# Solution key: the volume distribution at constant pressure and the omitted Jacobian

## Problem

$N$ identical atoms of mass $m$ obey classical statistics in a cubic periodic box of volume $V$. The box exchanges heat with a bath at temperature $T$ and volume with a reservoir at pressure $P>0$. Write $\beta=1/kT$, with $k$ the Boltzmann constant. The energy $E$ is the kinetic energy plus a potential energy $U$, which depends on the positions and the box size but not on $T$ or $P$. The fluctuating enthalpy is $H=E+PV$.

The ensemble is defined by the weight $e^{-\beta H}$ and the measure

$$d\Gamma=\frac{dV}{V_0}\,\frac{d^{3N}r\,d^{3N}p}{N!\,h^{3N}},$$

where $V_0$ is a constant volume. The integrals are taken to converge and to allow differentiation under the integral sign. Integration over the momenta gives the partition function

$$\Delta=\int_0^\infty\frac{dV}{V_0}\,e^{-\beta PV}Q(N,V,T),\qquad Q=\frac{1}{N!\,\Lambda^{3N}}\int_{\rm box}d^{3N}r\,e^{-\beta U},\tag{1}$$

with $\Lambda=h/\sqrt{2\pi mkT}$. Scaled coordinates $\mathbf s_i=\mathbf r_i/V^{1/3}$ lie in the unit cube and define the pure number

$$Z(V)=\int_{[0,1]^{3N}}d^{3N}s\;e^{-\beta U(V^{1/3}s;\,V)}.\tag{2}$$

**(a)** Find the distribution of $V$ in terms of $Z$, the Gibbs energy, and the variances of $V$ and $H$.

**(b)** Evaluate these for the ideal gas, $U=0$.

**(c)** Find the mean volume of a model silicon melt with $N$ = 500 atoms at $T$ = 1700 K and pressure $P_0$ = 0.1 MPa. On this isotherm the model is defined by the assumed form

$$Z(V)=C\,V^{gN}e^{-\beta\Pi V},\qquad g=\frac{v_0}{kT\kappa_0}-1,\qquad \Pi=\frac1{\kappa_0}-P_0,\tag{3}$$

where $C$ is independent of $V$. The assumed parameters are a volume per atom $v_0$ = 20 Å³ and a compressibility $\kappa_0$ = 0.03 GPa⁻¹. They give $g$ = 27.4 and $\Pi$ = 33.3 GPa. All numbers for the melt are results of this model.

**Integral supplied.** For $a>0$ and $\theta>0$, $\int_0^\infty V^{a-1}e^{-V/\theta}dV=\Gamma(a)\,\theta^a$. A density proportional to this integrand is a gamma distribution of shape $a$ and scale $\theta$. With $\delta V=V-\langle V\rangle$, it has

$$\langle V\rangle=a\theta,\qquad \langle\delta V^2\rangle=a\theta^2,\qquad V_{\rm mode}=(a-1)\theta,\qquad \Big\langle\frac1V\Big\rangle=\frac1{(a-1)\theta},\tag{4}$$

where the last two formulas require $a>1$.

## 1. A wrong attempt

**This attempt is wrong. It contains one false line, and the answers it reaches are false.**

The attempt starts from (1):

$$\Delta=\frac1{N!\,\Lambda^{3N}}\int_0^\infty\frac{dV}{V_0}\,e^{-\beta PV}\int_{\rm box}d^{3N}r\,e^{-\beta U}.\tag{W1}$$

To remove the volume from the limits of the inner integral, it passes to scaled coordinates:

$$\int_{\rm box}d^{3N}r\,e^{-\beta U}\overset{?}{=}\int_{[0,1]^{3N}}d^{3N}s\,e^{-\beta U}=Z(V).\tag{W2}$$

The partition function and the volume density, labelled w for wrong, become

$$\Delta_{\rm w}=\frac1{N!\,\Lambda^{3N}}\int_0^\infty\frac{dV}{V_0}\,Z(V)\,e^{-\beta PV},\qquad p_{\rm w}(V)\propto Z(V)\,e^{-\beta PV}.\tag{W3}$$

For the ideal gas $Z=1$, so the density is an exponential:

$$p_{\rm w}(V)=\beta P\,e^{-\beta PV},\qquad \langle V\rangle_{\rm w}=\frac{kT}{P}\quad\text{(wrong)}.\tag{W4}$$

For the melt at $P=P_0$, the density is a gamma distribution of shape $gN+1$ and scale $kT/(P_0+\Pi)=kT\kappa_0$. Hence

$$\langle V\rangle_{\rm w}=(gN+1)\,kT\kappa_0\quad\text{(wrong)}.\tag{W5}$$

The wrong answer to (c) is 9.649 nm³, or 19.30 Å³ per atom.

## 2. The symptom

**The volume of the gas does not depend on the amount of gas.** The number $N$ is absent from (W4), so doubling the number of atoms at fixed $T$ and $P$ leaves the mean volume unchanged. The ideal gas law requires $\langle V\rangle/N\to kT/P$ for large $N$, whereas (W4) gives $\langle V\rangle_{\rm w}/N\to0$. Moreover, $p_{\rm w}$ is largest at $V=0$.

**The dimensions are wrong.** The quantity $\Delta$ in (1) is a pure number. In (W3), $Z$ and $dV/V_0$ are pure numbers and $\Lambda^3$ is a volume, so $\Delta_{\rm w}$ has the dimension of volume to the power $-N$. A factor with the dimension of volume to the power $N$ has been lost.

**The pressures do not balance.** The wrong mean (W5) grows with $N$, so the melt needs a different test. The virial expression for the pressure of the fluid at fixed volume is

$$P_{\rm c}(V)=\frac{NkT}{V}-\Big\langle\Big(\frac{\partial U}{\partial V}\Big)_{s}\Big\rangle_V=\frac{NkT}{V}+kT\,\frac{d\ln Z}{dV}.$$

Mechanical equilibrium requires its average over the volume to equal $P$. To test this, consider the family of weights

$$w_j(V)=V^j\,Z(V)\,e^{-\beta PV},\tag{5}$$

with normalised averages $\langle\cdots\rangle_j$. The attempt is the member $j=0$. If $w_j$ vanishes at $V=0$ and at infinity, and $\langle1/V\rangle_j$ is finite, then $\int_0^\infty (dw_j/dV)\,dV=0$ gives

$$\Big\langle\frac jV+\frac{d\ln Z}{dV}-\beta P\Big\rangle_j=0.$$

Multiplying by $kT$ and inserting $P_{\rm c}$ yields

$$\langle P_{\rm c}\rangle_j-P=(N-j)\,kT\,\Big\langle\frac1V\Big\rangle_j.\tag{6}$$

The melt meets these conditions when $gN+j>0$. For $j=0$, (4) gives $\langle1/V\rangle_0=1/(gNkT\kappa_0)$, and the right side of (6) is $1/(g\kappa_0)$. The fluid's pressure therefore exceeds the reservoir pressure by 1.22 GPa, although the reservoir is at 0.1 MPa. By (6), the member of the family that balances the pressures is $j=N$.

## 3. The faulty line

The false line is **(W2)**, which changes the limits of integration without transforming the volume element. Each of the $3N$ Cartesian coordinates is stretched by $V^{1/3}$. The Jacobian matrix is $V^{1/3}$ times the unit matrix of order $3N$, and its determinant is $V^N$. The line must read

$$\int_{\rm box}d^{3N}r\,e^{-\beta U}=V^N\int_{[0,1]^{3N}}d^{3N}s\,e^{-\beta U}=V^NZ(V).\tag{7}$$

Setting $U=0$ confirms the factor: the left side is $V^N$, while (W2) would make it 1.

At fixed volume, $V^N$ is a constant and cancels from normalised averages over positions. In $\Delta$ the volume is an integration variable, so the factor changes the relative weights of different volumes. It contributes $-NkT\ln V$ to the Helmholtz energy $-kT\ln Q$, and hence $NkT/V$ to the pressure. This is the term by which (6) fails to balance for $j=0$.

## 4. The mended derivation

### (a) Distribution, Gibbs energy and variances

Inserting (7) into (1) gives

$$\boxed{\;\Delta=\frac1{N!\,\Lambda^{3N}}\int_0^\infty\frac{dV}{V_0}\,V^NZ(V)\,e^{-\beta PV},\qquad p(V)=\frac{V^NZ(V)\,e^{-\beta PV}}{N!\,\Lambda^{3N}V_0\,\Delta}\;}\tag{8}$$

The probability density with respect to $d\Gamma$ is $\rho=e^{-\beta H}/\Delta$. Its Gibbs entropy is $S=-k\langle\ln\rho\rangle=k\ln\Delta+\langle H\rangle/T$, so

$$G=\langle H\rangle-TS=-kT\ln\Delta.\tag{9}$$

Replacing $V_0$ by another constant $V_0'$ adds $kT\ln(V_0'/V_0)$ to $G$ and leaves $p(V)$ unchanged.

Each derivative of $\Delta$ with respect to $P$, at fixed $T$ and $N$, brings down a factor $-\beta V$ under the integral. Thus

$$\frac{\partial\ln\Delta}{\partial P}=-\beta\langle V\rangle,\qquad \frac{\partial^2\ln\Delta}{\partial P^2}=\beta^2\langle\delta V^2\rangle.$$

Define the isothermal compressibility by $\kappa_T=-\langle V\rangle^{-1}(\partial\langle V\rangle/\partial P)_T$. Differentiating the first relation and comparing it with the second gives

$$\langle\delta V^2\rangle=-kT\Big(\frac{\partial\langle V\rangle}{\partial P}\Big)_T=kT\,\langle V\rangle\,\kappa_T.\tag{10}$$

Each derivative with respect to $\beta$, at fixed $P$ and $N$, brings down $-H$. Therefore $\partial\ln\Delta/\partial\beta=-\langle H\rangle$ and $\partial^2\ln\Delta/\partial\beta^2=\langle\delta H^2\rangle$, where $\delta H=H-\langle H\rangle$. With $C_P=(\partial\langle H\rangle/\partial T)_P$ and $\partial/\partial\beta=-kT^2\,\partial/\partial T$,

$$\langle\delta H^2\rangle=kT^2C_P.\tag{11}$$

### Sampling the logarithm of the volume

The variable $y=\ln(V/V_0)$ brings a second Jacobian, since $dV=V\,dy$. Its density is

$$\tilde p(y)=V\,p(V)\propto V^{N+1}Z(V)\,e^{-\beta PV}.\tag{12}$$

Consider a Metropolis move $V\to V'$ at fixed scaled coordinates, which changes $U$ to $U'$. Detailed balance is satisfied by the acceptance probability

$$\min\Big\{1,\;\Big(\frac{V'}{V}\Big)^{n}e^{-\beta[U'-U+P(V'-V)]}\Big\}.$$

Here $n=N$ for proposals symmetric in $V$, by (8), and $n=N+1$ for proposals symmetric in $\ln V$, by (12). Keeping $n=N$ with proposals symmetric in $\ln V$ produces the distribution $V^NZe^{-\beta PV}dy=V^{N-1}Ze^{-\beta PV}dV$. This second form of the slip is the member $j=N-1$ of (5).

### (b) Ideal gas

With $Z=1$, the integral in (8) equals $N!\,(kT/P)^{N+1}/V_0$, so

$$\Delta=\frac{1}{V_0\Lambda^{3N}}\Big(\frac{kT}{P}\Big)^{N+1},\qquad p(V)=\frac{(\beta P)^{N+1}}{N!}\,V^Ne^{-\beta PV}.$$

This is a gamma distribution of shape $N+1$ and scale $kT/P$. By (4),

$$\langle V\rangle=\frac{(N+1)kT}{P},\qquad V_{\rm mode}=\frac{NkT}{P},\qquad \langle\delta V^2\rangle=(N+1)\Big(\frac{kT}{P}\Big)^2.\tag{13}$$

The mean gives $\kappa_T=1/P$, so the variance agrees with (10). The volume per atom tends to $kT/P$ for large $N$, as the gas law requires. The wrong mean (W4) is too small by the factor $N+1$.

Since $\Lambda\propto\beta^{1/2}$, the partition function varies as $\beta^{-(5N/2+1)}$ at fixed $P$. It follows that

$$\langle H\rangle=\Big(\frac{5N}2+1\Big)kT,\qquad C_P=\Big(\frac{5N}2+1\Big)k,\qquad \langle\delta H^2\rangle=\Big(\frac{5N}2+1\Big)(kT)^2.$$

The wrong partition function varies as $\beta^{-(3N/2+1)}$, so its heat capacity is too small by $Nk$.

### (c) Model melt

Inserting (3) into (8) gives a gamma distribution of shape $(1+g)N+1$ and scale $kT/(P+\Pi)$. The model constants $g$ and $\Pi$ stay fixed when $P$ varies, so $\langle V\rangle\propto1/(P+\Pi)$ and $\kappa_T=1/(P+\Pi)$. At $P=P_0$ this gives $\kappa_T=\kappa_0$. Using $(1+g)kT\kappa_0=v_0$ in (4),

$$\boxed{\;V_{\rm mode}=Nv_0,\qquad \langle V\rangle=Nv_0+kT\kappa_0,\qquad \langle\delta V^2\rangle=kT\kappa_0\,\langle V\rangle\;}\tag{14}$$

The correct mean volume is **10.0007 nm³**, and the standard deviation is $\sigma=\langle\delta V^2\rangle^{1/2}$ = 83.9 Å³.

## 5. The size of the error

For the melt at $P_0$, each weight (5) is a gamma distribution of scale $kT\kappa_0$ and shape $gN+j+1$. Each lost power of $V$ therefore lowers the mean volume by $kT\kappa_0$ = 0.704 Å³:

$$\langle V\rangle_j-\langle V\rangle_N=-(N-j)\,kT\kappa_0.$$

Define $\chi=kT\kappa_0/v_0=1/(1+g)$, which equals 0.0352. Dividing the shift by the correct mean and by the correct standard deviation gives

$$\frac{\langle V\rangle_j-\langle V\rangle_N}{\langle V\rangle_N}=-\frac{(N-j)\,\chi}{N+\chi},\qquad \frac{\langle V\rangle_j-\langle V\rangle_N}{\sigma}=-\frac{N-j}{\sqrt{N/\chi+1}}.\tag{15}$$

The pressure imbalance follows from (4) and (6):

$$\langle P_{\rm c}\rangle_j-P_0=\frac{N-j}{(gN+j)\,\kappa_0}.\tag{16}$$

| Quantity | Correct, $j=N$ | $V^N$ kept when sampling $\ln V$, $j=N-1$ | $V^N$ omitted, $j=0$ |
|---|---|---|---|
| Mean volume per atom (Å³) | 20.0014 | 20.0000 | 19.2973 |
| Relative error of the mean (%) | 0 | −0.00704 | −3.52 |
| Shift of the mean in units of $\sigma$ | 0 | −0.00839 | −4.20 |
| Standard deviation (Å³) | 83.915 | 83.913 | 82.425 |
| Pressure imbalance (MPa) | 0 | 2.35 | 1220 |

**Omitting $V^N$** makes the mean volume of the model melt too small by 3.52 %. Enlarging the system does not remove this error. By (15), the relative error tends to $-\chi$ as $N\to\infty$, and the shift in units of $\sigma$ grows in magnitude as $\sqrt{N\chi}$. The pressure imbalance $1/(g\kappa_0)$ is independent of $N$.

**Using $V^N$ in place of $V^{N+1}$ when sampling $\ln V$** makes the mean too small by 0.00704 %, an error that falls as $1/N$ for large $N$. This slip amounts to replacing the measure $dV/V_0$ in (1) by $dV/V$. For the ideal gas it gives $\langle V\rangle=NkT/P$, so it passes a comparison with the gas law, and the check must be made against (13). In the model melt it leaves a pressure imbalance of 2.35 MPa, which is larger than the applied pressure.

Compared with the standard deviation $\sigma$, the error from omitting $V^N$ grows with the size of the melt, while the error from the slip in sampling $\ln V$ shrinks. The figure shows the magnitudes of both errors, from (15), together with $\sigma$, each divided by the correct mean volume and plotted against $N$ at $T$ = 1700 K and $P_0$ = 0.1 MPa. The first error levels off at 3.52 % and exceeds $\sigma$ beyond $N\approx1/\chi\approx$ 28, whereas the second falls as $1/N$ and stays below $\sigma$ at every size.

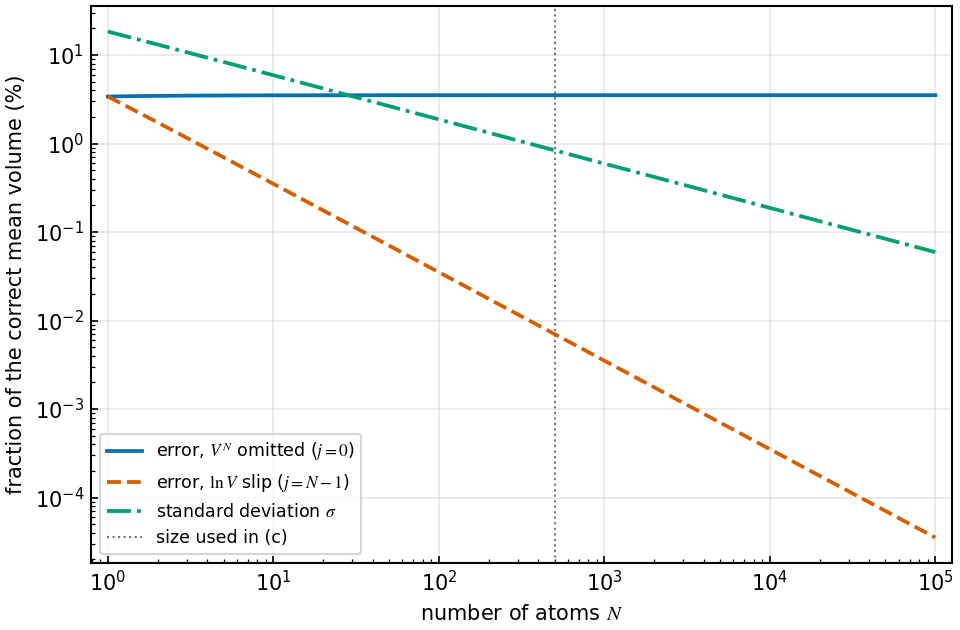

**The fluctuation formula detects neither slip.** The factor $V^j$ does not depend on $P$, so the derivation of (10) holds for every normalisable weight in (5). For the melt, all three columns of the table give $\langle\delta V^2\rangle_j/(kT\langle V\rangle_j)=\kappa_0$. The pressure balance does separate them, because (16) vanishes for $j=N$ and is positive for both $j=N-1$ and $j=0$.